# Why longer novolac chains dissolve less often: the relative-entropy law

A novolac chain of $n$ units carries one phenolic OH per unit. In the model used here, each OH is ionised with probability $a$, independently of the others, and the chain is soluble when at least a fraction $f$ of its units is ionised. The premise throughout is $0<a<f<1$, with $a$ and $f$ the same for all chain lengths. Logarithms are natural. The problems lead to the law

$$P_n\le e^{-nD},\qquad \lim_{n\to\infty}\frac{\ln P_n}{n}=-D,\qquad D=f\ln\frac fa+(1-f)\ln\frac{1-f}{1-a},$$

where $P_n$ is the probability that an $n$-unit chain is soluble. The last problem applies it to fractionated novolac in 0.26 N tetramethylammonium hydroxide (TMAH).

## Problem 1. Count the soluble states

Write $P_n$ as a sum. Then decide whether adding one unit to a chain must lower its probability of being soluble.

### Solution

Let $J$ be the number of ionised units. Independence makes $J$ binomial:

$$b_n(j)=\Pr(J=j)=\binom nj a^j(1-a)^{n-j}.$$

Since $J$ is an integer, the condition $J\ge fn$ is the same as $J\ge k_n$, where $k_n=\lceil fn\rceil$ is $fn$ rounded up. Hence

$$P_n=\sum_{j=k_n}^{n}b_n(j).$$

Now add a unit. Because $f<1$, the required number $k_n$ either stays the same or rises by one. Suppose it stays at $k$. Every soluble chain then remains soluble, and a chain with $k-1$ ionised units becomes soluble if the new unit is ionised. Therefore

$$P_{n+1}-P_n=a\,b_n(k-1)>0 .$$

So the answer is no. For $f=3/5$, chains of two and of three units both need two ionised units, which gives

$$P_2=a^2,\qquad P_3=3a^2(1-a)+a^3=a^2(3-2a)>P_2 .$$

Steps without a rise in $k_n$ recur without end, because $k_n/n\to f<1$. The difference $\ln P_{n+1}-\ln P_n$ is therefore positive again and again, and it cannot converge to a negative number. The "asymptotic slope" of $\ln P_n$ has to mean the limit of $\ln P_n/n$, or a slope between suitably chosen lengths. Problems 3 and 4 treat these two meanings.

## Problem 2. Bound the probability from above

Show that $P_n\le e^{-nD}$ for every $n\ge1$, and that $D>0$.

### Solution

Take any $s\ge0$. The quantity $e^{s(J-fn)}$ is at least 1 when $J\ge fn$, and it is positive otherwise. Its mean is therefore at least $P_n$. The mean factorises over the independent units:

$$P_n\le e^{-sfn}\left(1-a+ae^s\right)^n=e^{n g(s)},\qquad g(s)=\ln(1-a+ae^s)-sf .$$

The best bound comes from the smallest $g$. Define $p(s)=ae^s/(1-a+ae^s)$. Then

$$g'(s)=p(s)-f,\qquad g''(s)=p(s)\,[1-p(s)]>0,$$

so the stationary point is the minimum. Setting $p(s)=f$ gives

$$e^{s_*}=\frac{f(1-a)}{a(1-f)} .$$

This exceeds 1 because $f>a$, so $s_*>0$ is an allowed choice. At this point

$$1-a+ae^{s_*}=(1-a)\left(1+\frac{f}{1-f}\right)=\frac{1-a}{1-f},$$

and therefore

$$g(s_*)=\ln\frac{1-a}{1-f}-f\ln\frac{f(1-a)}{a(1-f)}=-f\ln\frac fa-(1-f)\ln\frac{1-f}{1-a}=-D .$$

This proves the bound. For the sign of $D$, note that $g(0)=0$ and $g'(0)=a-f<0$. The minimum of $g$ lies below zero, so $D>0$.

The tilted probability $p(s_*)=f$ has a direct meaning: $D$ is the relative entropy, per unit, of a chain ionised with probability $f$ with respect to one ionised with probability $a$.

## Problem 3. Show that the exponent cannot be improved

An upper bound alone would allow $P_n$ to fall faster than $e^{-nD}$. Find a lower bound with the same exponent, and deduce the limit of $\ln P_n/n$.

### Solution

Keep one term of the sum, $j=k_n$, and write $x_n=k_n/n$. Take $n\ge1/(1-f)$, so that $k_n\le n-1$ and $x_n<1$. Extend the definition of $D$ to

$$D(x)=x\ln\frac xa+(1-x)\ln\frac{1-x}{1-a},\qquad D=D(f).$$

The retained term can be rewritten as

$$b_n(k_n)=\left[\binom n{k_n}x_n^{k_n}(1-x_n)^{n-k_n}\right]e^{-nD(x_n)} .$$

The bracket is the probability of $k_n$ ionised units in a chain whose ionisation probability is $x_n$. In that distribution, the ratio of the term $j+1$ to the term $j$ is

$$\frac{(n-j)\,k_n}{(j+1)(n-k_n)} .$$

It is at least 1 when $n(j+1)\le k_n(n+1)$, that is, when $j+1\le k_n+x_n$. Since $x_n<1$, the terms rise up to $j=k_n$ and fall afterwards. The bracket is thus the largest of $n+1$ terms whose sum is 1, so it is at least $1/(n+1)$. Together with Problem 2,

$$-D(x_n)-\frac{\ln(n+1)}n\le\frac{\ln P_n}{n}\le -D .$$

Rounding up changes the fraction by less than one unit in $n$, so $f\le x_n<f+1/n$. Hence $x_n\to f$, and $D(x_n)\to D$ by continuity. The logarithmic term also tends to zero, which leaves

$$\lim_{n\to\infty}\frac{\ln P_n}n=-D .$$

## Problem 4. Find the slope between two finite lengths

Let $f=m/q$ in lowest terms, and consider lengths that are multiples of $q$, for which $fn$ is an integer. Find the leading form of $P_n$ and the slope of $\ln P_n$ between $n$ and $n+q$.

### Solution

Here $k_n=fn$ and $x_n=f$. Stirling's formula, $n!\sim\sqrt{2\pi n}\,(n/e)^n$, turns the bracket of Problem 3 into $1/\sqrt{2\pi f(1-f)n}$, so

$$b_n(fn)\sim\frac{e^{-nD}}{\sqrt{2\pi f(1-f)n}} .$$

The remaining terms follow from the ratio of neighbours,

$$\frac{b_n(j+1)}{b_n(j)}=\frac{n-j}{j+1}\,\frac a{1-a} .$$

For $j\ge fn$ this ratio is at most

$$r=\frac{a(1-f)}{f(1-a)}<1,$$

and at any fixed distance $j-fn$ it tends to $r$ as $n$ grows. The sum of the terms, divided by the first one, is dominated by a convergent geometric series and tends to $1/(1-r)$. Hence

$$P_n\sim\frac{e^{-nD}}{(1-r)\sqrt{2\pi f(1-f)n}} .$$

Taking this form at $n$ and at $n+q$ gives the slope estimate

$$\frac{\ln P_{n+q}-\ln P_n}{q}\approx-D-\frac1{2q}\ln\left(1+\frac qn\right).$$

The last term tends to zero, so along these lengths the slope itself converges to $-D$. At finite $n$ the square root makes the estimated slope steeper than $-D$.

## Problem 5. Bring in the developer

Let the sites of chains at the film surface obey the equilibrium ArOH + OH⁻ ⇌ ArO⁻ + H₂O, with an ideal developer solution and constant water activity. In the model, ionising a site at the surface costs a molar free energy $w$ more than ionising it in solution, whatever the state of the other sites. TMAH is taken as fully dissociated, and the hydroxide concentration at the chain as equal to that of the bulk. Express $a$ through the normality. Then find how strongly $P_n$ responds to it.

### Solution

TMAH supplies one hydroxide ion per formula unit. Its normality in N is therefore the number $c$, the hydroxide concentration divided by 1 mol/L. Let $K_0$ be the dimensionless equilibrium constant in solution, with the water activity included. The extra free energy changes it to $K$ at the surface:

$$K=K_0e^{-w/RT},\qquad u=\frac a{1-a}=Kc,\qquad a=\frac{Kc}{1+Kc} .$$

The premise $a<f$ becomes $c<c_*$, where $c_*=f/[K(1-f)]$.

In terms of $u$, the sum of Problem 1 reads

$$P_n=(1+u)^{-n}\sum_{j\ge k_n}\binom nj u^j .$$

At fixed $K$, $d\ln c=d\ln u$. Differentiation brings down a factor $j$ from each term and $-nu/(1+u)=-na$ from the prefactor:

$$S_n=\frac{d\ln P_n}{d\ln c}=\langle J\rangle_{\rm sol}-na\ \ge\ n(f-a),$$

where $\langle J\rangle_{\rm sol}$ is the mean number of ionised units among soluble chains. The inequality holds because each soluble chain has $J\ge fn$. The exponent obeys the matching relation $dD/d\ln c=a-f$. A stronger developer thus lowers $D$, and the lower bound on the sensitivity grows in proportion to chain length.

## Problem 6. Fractionated novolac in TMAH

Three model fractions contain chains of 10, 20 and 40 units, each fraction with a single length. The developer is 0.26 N TMAH. The temperature is 298 K. Assume $K_0=$ 10⁴, a surface cost $w=$ 21 kJ/mol and a critical fraction $f=$ 0.6. Each chain at the surface receives a succession of independent ionisation patterns and leaves at the first soluble one. Compare the fractions, and recover $D$ from the two longer ones.

### Solution

**Exponent.** The constant at the surface is $K=$ 2.09. The equilibrium gives $a=$ 0.352, which is below $f$. Equivalently, the normality is below $c_*=$ 0.719 N. The law applies, with

$$D=f\ln\frac fa+(1-f)\ln\frac{1-f}{1-a}$$

equal to 0.128 per unit.

**Waiting.** With success probability $P_n$ for each pattern, the number of patterns up to and including the first soluble one is geometrically distributed. Its mean is $1/P_n$, and Problem 2 gives $1/P_n\ge e^{nD}$. The sums of Problems 1 and 5 yield:

| Units $n$ | Ionised units needed | $P_n$ | Bound $e^{-nD}$ | Mean patterns $1/P_n$ | Sensitivity $S_n$ |
|---|---|---|---|---|---|
| 10 | 6 | 0.0968 | 0.279 | 10.3 | 2.82 |
| 20 | 12 | 0.0203 | 0.0781 | 49.3 | 5.38 |
| 40 | 24 | 0.00117 | 0.00609 | 858 | 10.4 |

The longest fraction waits 83.0 times as many patterns as the shortest. Its sensitivity is also the largest of the three. Since

$$\frac{d}{d\ln c}\ln\frac{P_{\rm short}}{P_{\rm long}}=S_{\rm short}-S_{\rm long}<0,$$

a small increase in normality reduces the contrast between these two fractions.

**Recovering $D$.** All three lengths make $fn$ an integer, so the leading form of Problem 4 can be used. Between the two longer fractions, the slope of $\ln P_n$ is −0.143 per unit. Reading $D$ straight from this slope gives 0.143, which is too large. The square root in $P_n$ contributes to the slope, and removing it gives

$$D_{\rm est}=-\frac{\ln P_{n_3}-\ln P_{n_2}}{n_3-n_2}-\frac{\ln(n_3/n_2)}{2(n_3-n_2)},$$

where $n_2$ and $n_3$ are the lengths of the second and third fractions. The result is 0.126 per unit, closer to the model's $D$ than the uncorrected reading.

How does the probability of being soluble fall as a chain grows unit by unit? The plot shows the exact $P_n$ for every length from 2 to 20 units, with $a=$ 0.352 and $f=$ 0.6 held fixed, together with the bound $e^{-nD}$ and the leading form of Problem 4. The points stay below the bound and fall overall, but they jump up wherever an added unit leaves the required number of ionised units unchanged; those at multiples of 5, where $fn$ is an integer, lie close to the leading form at the longer lengths.

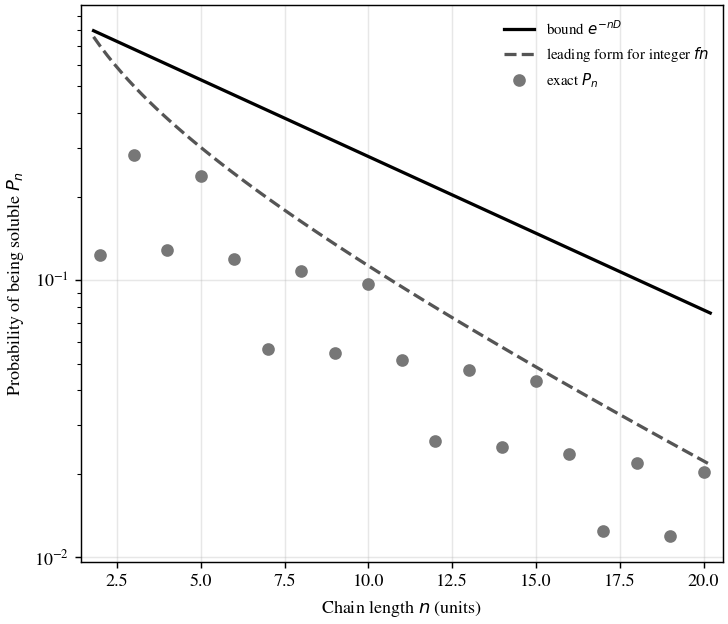

These numbers belong to the model with the assumed $K_0$, $w$ and $f$. Within its premises, the relative entropy $D$ is the average exponential cost per unit in the limit of long chains, and the finite-length factor has to be removed before a slope between fractions is read as $-D$.